## Thermal desorption rate from detailed balance

### Premises and conventions

A gas of molecules of mass $m$ and a crystal surface share the temperature $T$. The surface offers identical adsorption sites, one per area $a$, and each site holds at most one molecule. The derivation uses the following premises.

1. The gas is ideal and dilute. Its translational motion is classical and its internal levels follow Boltzmann statistics.
2. Adsorbed molecules are localized and do not interact. The levels of the substrate do not depend on whether a site is occupied, so the substrate partition function cancels from every occupation ratio.
3. Molecules enter and leave the adsorbed state by exchange with the gas, without dissociation. The dynamics is invariant under time reversal, so detailed balance holds in equilibrium.
4. During desorption the adsorbed molecules keep a Boltzmann distribution over their bound levels at temperature $T$.

The zero of energy is a gas molecule at rest in its internal ground level. The ground level of an adsorbed molecule lies at $-D$. Thus $D>0$ is the binding energy between ground levels and already contains the zero-point energies. The partition functions

$$
q_{\rm int}=\sum_i g_i e^{-\epsilon_i/k_BT},\qquad
q_{\rm ads}=\sum_j g_j e^{-\eta_j/k_BT}
$$

count the internal levels of the gas molecule and all levels of the adsorbed molecule at one site. The energies $\epsilon_i$ and $\eta_j$ are measured from the respective ground levels, and $g_i$ and $g_j$ are degeneracies.

The thermal sticking coefficient $S$ is the fraction of the molecules striking the empty surface in an equilibrium gas at $T$ that become adsorbed, with the surface also at $T$. It is therefore an average over the incident flux. The rate constant $k_{\rm des}$ is the number of desorption events per adsorbed molecule and unit time.

### Rate of adsorption

Let $n$ be the number density of the gas and $v$ the velocity component towards the surface. The Maxwell distribution gives the number of impacts per area and time,

$$
J=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv .
$$

Since $\int_0^\infty v\,e^{-mv^2/2k_BT}dv=k_BT/m$,

$$
J=n\sqrt{\frac{k_BT}{2\pi m}} . \tag{1}
$$

At small coverage $\theta$, the fraction of occupied sites, the adsorption rate per site is $SaJ$.

### Equilibrium coverage

The partition function of one gas molecule in a volume $V$ is the product of $V$, three momentum integrals and $q_{\rm int}$. Each momentum integral is

$$
\frac1h\int_{-\infty}^{\infty}e^{-p^2/2mk_BT}\,dp=\frac{\sqrt{2\pi mk_BT}}{h}.
$$

For an ideal dilute gas with chemical potential $\mu$, the mean number of molecules is the one-molecule partition function times $e^{\mu/k_BT}$. Division by $V$ gives

$$
n=\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}q_{\rm int}\,e^{\mu/k_BT}. \tag{2}
$$

A site is either empty, with weight 1, or occupied, with total weight

$$
y=q_{\rm ads}\,e^{(\mu+D)/k_BT}. \tag{3}
$$

Its grand partition function is $1+y$, and its mean occupation is

$$
\theta=y\,\frac{d}{dy}\ln(1+y)=\frac{y}{1+y}. \tag{4}
$$

In the dilute limit $y\to0$ this becomes $\theta=y$. Elimination of $\mu$ between (2) and (3) yields

$$
\frac{n}{\theta}=\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}
\frac{q_{\rm int}}{q_{\rm ads}}\,e^{-D/k_BT}. \tag{5}
$$

### Balance of the two rates

In equilibrium the adsorption rate per site equals the desorption rate per site:

$$
SaJ=k_{\rm des}\,\theta .
$$

Insertion of (1) and (5) gives

$$
k_{\rm des}=Sa\sqrt{\frac{k_BT}{2\pi m}}
\left(\frac{2\pi mk_BT}{h^2}\right)^{3/2}
\frac{q_{\rm int}}{q_{\rm ads}}\,e^{-D/k_BT}.
$$

One of the three factors $\sqrt{2\pi mk_BT}/h$ combines with the flux factor,

$$
\sqrt{\frac{k_BT}{2\pi m}}\;\frac{\sqrt{2\pi mk_BT}}{h}=\frac{k_BT}{h},
$$

and the result is

$$
\boxed{\;k_{\rm des}=\nu\,e^{-D/k_BT},\qquad
\nu=S\,a\,\frac{2\pi mk_BT}{h^2}\,\frac{k_BT}{h}\,\frac{q_{\rm int}}{q_{\rm ads}}\;} \tag{6}
$$

The factor $2\pi mk_BT/h^2$ is an inverse area, so $\nu$ has the dimension of an inverse time. The product $a(2\pi mk_BT/h^2)q_{\rm int}$ is the partition function of a molecule that moves freely in two dimensions over the area $a$ and has the internal levels of the gas. The prefactor is thus $Sk_BT/h$ times the ratio of this partition function to that of the adsorbed molecule.

The gas density has dropped out. By premise 4, the populations of the bound levels during desorption into vacuum are those of equilibrium at the same $T$. Without interactions between adsorbed molecules, the desorption rate per molecule is fixed by these populations, so (6) also gives the rate into vacuum.

The result extends to finite coverage if occupied sites merely block adsorption. The adsorption rate per site is then $S(1-\theta)aJ$, while (4) gives $\theta/(1-\theta)=y$. The balance becomes $k_{\rm des}=SaJ/y$, which is again (6).

### Activation energy and Arrhenius intercept

The prefactor $\nu$ depends on temperature. The local slope of an Arrhenius plot defines the activation energy

$$
E_A=k_BT^2\,\frac{d\ln k_{\rm des}}{dT}.
$$

For either partition function, $k_BT^2\,d\ln q/dT=u$, where $u$ is the mean energy above the ground level. The explicit factor $T^2$ in $\nu$ contributes $2k_BT$, and the exponential contributes $D$. At fixed $a$,

$$
E_A=D+2k_BT+u_{\rm int}-u_{\rm ads}+k_BT^2\frac{d\ln S}{dT}. \tag{7}
$$

The tangent to the Arrhenius plot at $T$ has the intercept

$$
A=k_{\rm des}\,e^{E_A/k_BT}=\nu\,e^{(E_A-D)/k_BT}. \tag{8}
$$

A pair $(A,E_A)$ and a pair $(\nu,D)$ describe the same rate at $T$, but their members must not be interchanged.

### Hindered rotation of a linear molecule

Let the gas molecule be a rigid linear rotor with unlike ends and rotational constant $B=\hbar^2/2I$, an energy, where $I$ is the moment of inertia. Every angular momentum $J_r=0,1,2,\dots$ occurs, so

$$
q_{\rm rot}=\sum_{J_r=0}^{\infty}(2J_r+1)\,e^{-BJ_r(J_r+1)/k_BT}. \tag{9}
$$

On the surface the molecule stands upright in its orientation of lowest energy. At fixed centre of mass, a tilt by the polar angle $\vartheta$ costs the energy $K(1-\cos\vartheta)$. The rotational Hamiltonian is

$$
H=\frac{B}{\hbar^2}\mathbf L^2+K(1-\cos\vartheta). \tag{10}
$$

It conserves the projection $m_l$ of the angular momentum on the surface normal. In the basis of spherical harmonics, the recursion relation for $\cos\vartheta\,Y_{l m_l}$ gives the nonzero matrix elements

$$
\langle l,m_l|H|l,m_l\rangle=Bl(l+1)+K,
$$

$$
\langle l,m_l|H|l-1,m_l\rangle=-K\sqrt{\frac{l^2-m_l^2}{4l^2-1}},
$$

together with the transposes of the latter. Diagonalisation for each $m_l$ yields the levels. Their Boltzmann sum, with energies measured from the lowest level, is $q_{\rm tilt}$.

Two limits show what the hindrance does.

**Stiff potential.** For small tilts, use the coordinates $\xi=\vartheta\cos\varphi$ and $\zeta=\vartheta\sin\varphi$, where $\varphi$ is the azimuth. To leading order,

$$
H\simeq-B\left(\partial_\xi^2+\partial_\zeta^2\right)+\frac K2\left(\xi^2+\zeta^2\right).
$$

These are two oscillators with moment of inertia $I=\hbar^2/2B$ and $\omega^2=K/I$. Each has the quantum $\hbar\omega=\sqrt{2BK}$, and therefore

$$
q_{\rm tilt}\simeq\left(1-e^{-\sqrt{2BK}/k_BT}\right)^{-2}. \tag{11}
$$

**Classical rotation.** Let $B/k_BT\to0$ at fixed $K/k_BT$. The momentum integrals of the rotor give $k_BT\sin\vartheta/4\pi B$ per unit of $\vartheta$ and $\varphi$. With $w=\cos\vartheta$,

$$
q_{\rm tilt}\to\frac{k_BT}{2B}\int_{-1}^{1}e^{-K(1-w)/k_BT}\,dw
=\frac{k_BT}{B}\,\frac{1-e^{-2K/k_BT}}{2K/k_BT}.
$$

For $K\to0$ this becomes the free-rotor value $k_BT/B$. The ratio of free to hindered rotation is

$$
\frac{q_{\rm rot}}{q_{\rm tilt}}\to\frac{2K/k_BT}{1-e^{-2K/k_BT}}, \tag{12}
$$

from which $B$ has cancelled. The ratio exceeds 1 for $K>0$, because $1-e^{-s}<s$ for $s>0$. In this limit hindrance on the surface raises the desorption prefactor.

### Numerical illustration: a model of CO on Cu(100)

The model has a molecular mass of 28 amu and a temperature of 180 K. The surface is a square lattice with one site per cell. All further parameters are assumed:

- lattice spacing $d=$ 2.55 Å, so that $a=d^2$;
- thermal sticking coefficient $S=$ 0.9, independent of temperature;
- binding energy $D=$ 0.55 eV;
- rotational constant $B=$ 0.24 meV and tilt stiffness $K=$ 2.5 eV;
- two vibrations of the centre of mass parallel to the surface, each with quantum $\epsilon_\parallel=$ 4 meV;
- one vibration of the centre of mass normal to the surface, with quantum $\epsilon_\perp=$ 40 meV.

The centre-of-mass vibrations are harmonic and independent of the tilt. The internal stretch has the same level spacings in the gas and on the surface, so its partition function cancels. The electronic ground levels are taken as nondegenerate, with no excited electronic levels included, and the nuclear-spin factors cancel. Hence $q_{\rm int}/q_{\rm ads}$ reduces to

$$
\frac{q_{\rm int}}{q_{\rm ads}}=\frac{q_{\rm rot}}{q_\parallel^2\,q_\perp\,q_{\rm tilt}},\qquad
q_{\parallel,\perp}=\frac1{1-e^{-\epsilon_{\parallel,\perp}/k_BT}} .
$$

Each harmonic ladder is summed to infinity. Its levels at or above $D$ carry at most the fraction $e^{-D/k_BT}$ of the sum, because the levels from $N$ quanta upwards carry the fraction $e^{-N\epsilon/k_BT}$.

For the tilt, (10) is diagonalised and the levels with up to six tilt quanta are summed. In the oscillator approximation, with $b=e^{-\sqrt{2BK}/k_BT}$, the omitted levels carry the fraction $b^7(8-7b)=$ 1.18 × 10⁻⁶ of the sum. The factors are as follows.

| Factor | Value |
|---|---|
| $2\pi amk_BT/h^2$ | 108 |
| $k_BT/h$ | 3.75 × 10¹² s⁻¹ |
| $q_{\rm rot}$ | 65.0 |
| $q_\parallel^2$ | 19.4 |
| $q_\perp$ | 1.08 |
| $q_{\rm tilt}$ from (10) | 1.25 |
| $q_{\rm tilt}$ from (11) | 1.25 |

With $q_{\rm tilt}$ from (10), equation (6) gives

$$
\nu=8.98 × 10¹⁴\ \mathrm{s^{-1}},\qquad
k_{\rm des}=0.358\ \mathrm{s^{-1}} .
$$

If the adsorbed molecule rotated as freely as in the gas, $q_{\rm tilt}$ would be replaced by $q_{\rm rot}$. At the same $D$, hindered rotation therefore raises the prefactor of this model by the factor $q_{\rm rot}/q_{\rm tilt}=$ 51.8.

The classical limit (12) is compared with the ratio $q_{\rm rot}/q_{\rm tilt}$ that follows from (9) and the oscillator formula (11), as a function of the tilt stiffness $K$ at $T=$ 180 K and $B=$ 0.24 meV. The two curves come closest at intermediate stiffness; towards small $K$ the classical ratio approaches the free-rotor value 1, while the oscillator formula falls below it. Towards large $K$ the oscillator result levels off at $q_{\rm rot}$, whereas the classical ratio keeps growing and at the stiffness of the model already reaches 322.

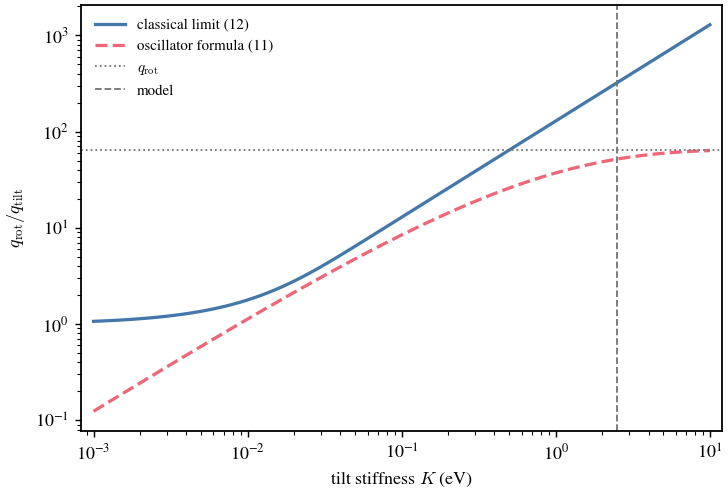

The mean energies in (7) are $u_{\rm int}=$ 15.4 meV and $u_{\rm ads}=$ 38.8 meV, without the common contribution of the internal stretch. They give $E_A-D=$ 7.66 meV. By (8), the Arrhenius intercept is $A=$ 1.47 × 10¹⁵ s⁻¹, which is 1.64 times $\nu$. These values belong to the model with the parameters stated above.